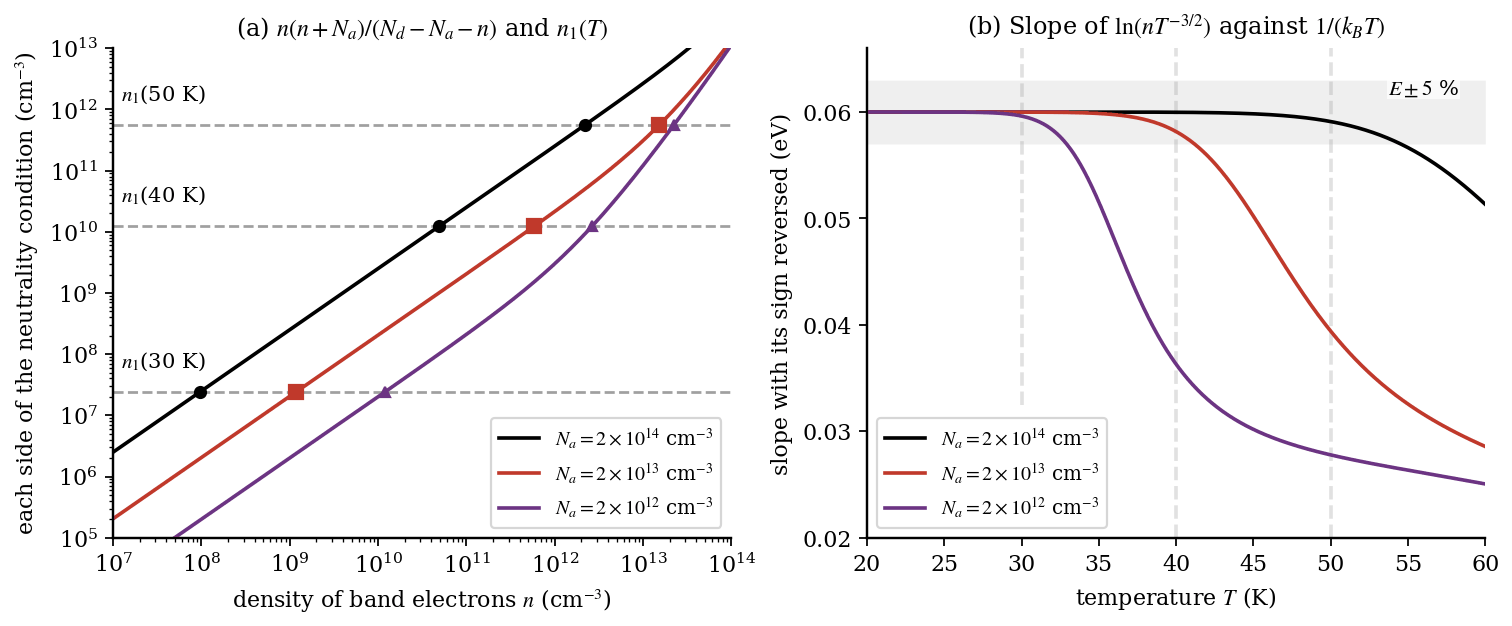

# Fitting a donor energy: compensated versus nearly uncompensated

The familiar half-slope limit, in which band electrons far outnumber acceptors but not donors, is the neighbour of compensated freeze-out. Here both come from a one-level neutrality model with rough parameters for hexagonal-site nitrogen in 4H-SiC: binding energy $E=0.060$ eV and donor density $N_d=10^{15}$ cm$^{-3}$.

## What carries over, what changes

The thermal drive is the same for every acceptor density $N_a$: $n_1\propto T^{3/2}e^{-E/k_BT}$, the dashed levels in (a). The response of the electron density $n$ differs. Between the 40 and 50 K levels, the black markers move sideways by over one and a half decades, the purple ones by less than one. The activation slope of $n$ is divided by $D$, the local log-log gradient of each curve. In freeze-out $D=1$; where $N_a\ll n\ll N_d$, as on the purple curve near 50 K, it is about 2. It grows without bound as the donors empty.

The prefactor correction changes too. Dividing $n$ by $T^{3/2}$ isolates $E$ when $D=1$. When $D=2$ it overcorrects, leaving $E/2-\tfrac34k_BT$, or 0.027 eV at 50 K. The purple curve in (b) is already close to this, below $E/2$. In that limit, $\ln(nT^{-3/4})$ is the plot that gives $E/2$.

## Choosing the fit window

To obtain $E$ within 5% from $\ln(nT^{-3/2})$, end the fit where your sample's curve leaves the grey band. For a 40–50 K window, only one of the three acceptor densities qualifies.

The exit lies near $D=1.05$. For the red and purple samples this means $n\approx0.05N_a$, so the purple one must be measured below about $10^{11}$ cm$^{-3}$. Purer material needs a colder window and a more sensitive carrier measurement.

The band covers only the neutrality error. In the black sample at 45 K, excited donor states and Coulomb disorder lower the slope by roughly 0.0016 and 0.002 eV. Together they exceed the 5% allowance, so include both in the fit.